Deprotection depth in an acid-feeder bilayer

RESULT

A methacrylate feeder containing photoacid lies on an acid-free resist. The interface is x = 0, and x > 0 points into the resist. After a bake of duration t, the protected fraction m at depth x satisfies

2 k h₀ t i²erfc(x/√(4Dt)) = ln(1/m).  (1)

Here h₀ is the initial acid concentration in the feeder, D the acid diffusion coefficient and k the deprotection rate constant. The repeated integrals of erfc are

ierfc(z) = ∫_z^∞ erfc(u) du,  i²erfc(z) = ∫_z^∞ ierfc(u) du.

Let the developer remove the resist where m < m* and stop at m = m*. Write K = k h₀ and L = ln(1/m*). Developed depths X₁ and X₂ after two bake times t₁ < t₂ then determine D and K in three steps.

1. Form r = (X₂/X₁)√(t₁/t₂), which must exceed 1.
2. Solve i²erfc(z₁)/i²erfc(r z₁) = t₂/t₁ for its single positive root z₁.
3. Obtain D = X₁²/(4 t₁ z₁²) and K = L/[2 t₁ i²erfc(z₁)].

Depths give the product K, not k and h₀ separately.

PREMISES

Both layers are treated as half-spaces with the same constant D. Acid concentration and flux are continuous at the interface. Acid is neither lost nor consumed, and the feeder is uniformly exposed before the bake. Deprotection follows ∂m/∂t = −k h m, with m = 1 at t = 0. The interface stays in place, and the feeder is stripped before development.

PROBLEM

The following readings are made for this exercise. Depth is measured from the original interface.

Bake time 30 s: developed depth 22 nm
Bake time 60 s: developed depth 56 nm
Bake time 120 s: developed depth 110 nm

Each depth has an independent standard error of 1 nm. The development threshold is m* = 0.5, with an independent standard error of 0.02. The bake times are taken as free of error. Find D and K from the shortest and longest bakes, and use the middle reading as a test.

SOLUTION

The two outer readings give r = 2.50. Step 2 gives z₁ = 0.316, hence z₂ = r z₁ = 0.790. Step 3 and the error formulas (4) and (5) below give

D = 40.4 ± 2.1 nm²/s,
K = 0.0998 ± 0.0081 s⁻¹.

At x = 0, equation (1) reads Kt/2 = ln(1/m), because i²erfc(0) = 1/4. The developed depth therefore starts from zero at t = 2L/K, which is 13.9 s here and precedes the shortest bake.

With these parameters, equation (1) predicts a depth of 55.7 ± 0.75 nm for the middle bake. The reading of 56 nm differs from it by less than the combined standard error of 1.3 nm, so the three depths are consistent with the model at that level.

The three depth readings are compared with the developed depth from equation (1) as a function of bake time, with D = 40.4 nm²/s, K = 0.0998 s⁻¹ and m* = 0.5 held fixed. The curve passes through the two outer readings, which determine D and K, and runs close to the middle reading, which was not used to determine them.

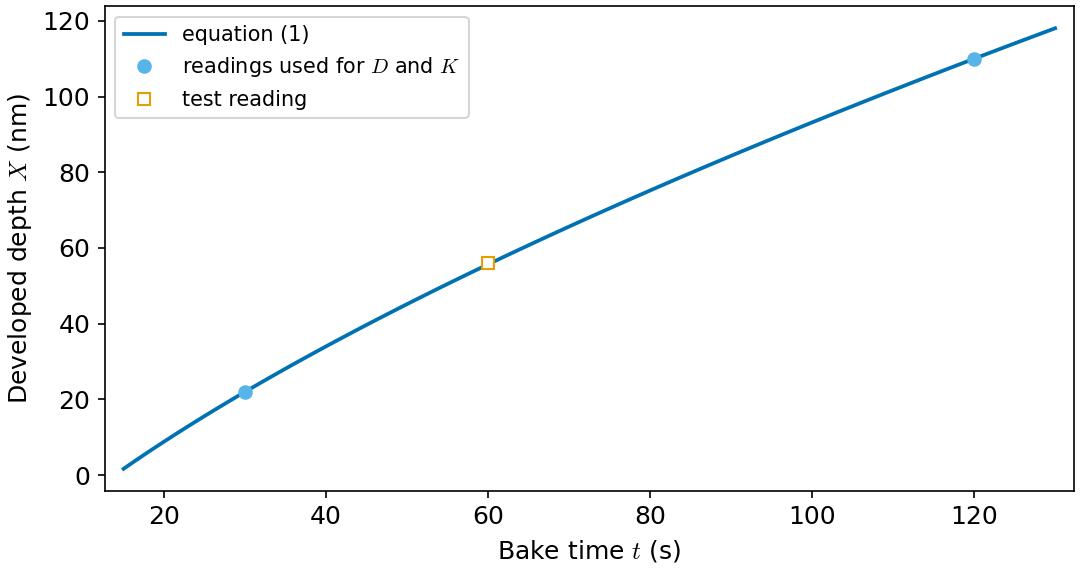

PROOF OF THE DEPTH LAW

The acid obeys ∂h/∂t = D ∂²h/∂x², with h = h₀ for x < 0 and h = 0 for x > 0 at the start. Integrating the Gaussian spreading function over the feeder gives

h(x,t) = (h₀/2) erfc(x/√(4Dt)).

Integrating the deprotection rate at fixed x gives

ln(1/m) = (k h₀/2) ∫₀ᵗ erfc(x/√(4Dt′)) dt′.  (2)

To evaluate the integral, use

ierfc(z) = exp(−z²)/√π − z erfc(z),
4 i²erfc(z) = erfc(z) − 2z ierfc(z).

Both right-hand sides vanish as z → ∞. Their derivatives are −erfc(z) and −4 ierfc(z), as the definitions require.

Now let S = 4t i²erfc(z) with z = x/√(4Dt). Since ∂z/∂t = −z/(2t),

∂S/∂t = 4 i²erfc(z) + 2z ierfc(z) = erfc(z).

For x > 0, S → 0 as t → 0. The integral in (2) is therefore S, and equation (1) follows. Because i²erfc decreases with z, m rises with depth, so the developer stops at a single depth X.

PROOF THAT TWO DEPTHS SUFFICE

Applying (1) at both depths and dividing removes K and L, which leaves the equation of step 2. Define

φ(z) = ierfc(z)/i²erfc(z) = −d ln i²erfc(z)/dz.

The function exp(−z²) is log-concave. By Prékopa's theorem, the tail integral of a log-concave function is log-concave, so i²erfc is log-concave and φ is positive and non-decreasing. For r > 1,

ln[i²erfc(z)/i²erfc(rz)] = z ∫₁ʳ φ(zs) ds.

The right-hand side is zero at z = 0, increases strictly with z and is at least z(r − 1)φ(0). It therefore takes the positive value ln(t₂/t₁) once. For r ≤ 1 and z > 0 the left-hand side is not positive, so no solution exists.

HOW THE ERRORS CARRY THROUGH

Let g(z) = z φ(z), with g₁ = g(z₁) and g₂ = g(z₂). Since φ is positive and non-decreasing, g increases strictly, and g₂ > g₁. Taking the logarithm of (1) at m = m* and differentiating at fixed times gives, for j = 1 and 2,

δln K + (gⱼ/2) δln D = gⱼ δln Xⱼ + δln L.  (3)

Subtracting the equation for j = 1 from that for j = 2 gives

δln D = 2(g₂ δln X₂ − g₁ δln X₁)/(g₂ − g₁).  (4)

Inserting this into (3) gives

δln K = δln L + [g₁g₂/(g₂ − g₁)](δln X₁ − δln X₂).  (5)

The threshold error enters through δln L = −δm*/(m*L). It affects K but not D. A common relative error in both depths is doubled in D and cancels in K. Independent depth errors enter D and K with opposite signs, so the two inferred values are negatively correlated.

For independent errors, the squares of the separate terms add to first order. Here g₁ = 0.828 and g₂ = 2.56. The relative standard errors are 5.1 % for D and 8.1 % for K. The shorter bake contributes the larger part of the error in D.

The prediction for the middle bake needs the correlation between D and K. Applying (3) at t₃, with g₃ = g(z₃), and inserting (4) and (5) gives

δln X₃ = c₁ δln X₁ + c₂ δln X₂,
c₁ = g₁(g₂ − g₃)/[g₃(g₂ − g₁)],
c₂ = g₂(g₃ − g₁)/[g₃(g₂ − g₁)].

The threshold error cancels because (1) fixes depth through K/L. The coefficients are c₁ = 0.259 and c₂ = 0.741, and their sum is 1. Adding the two terms in quadrature gives the stated error of the prediction. Adding the middle reading's own error in quadrature gives the combined standard error used in the test.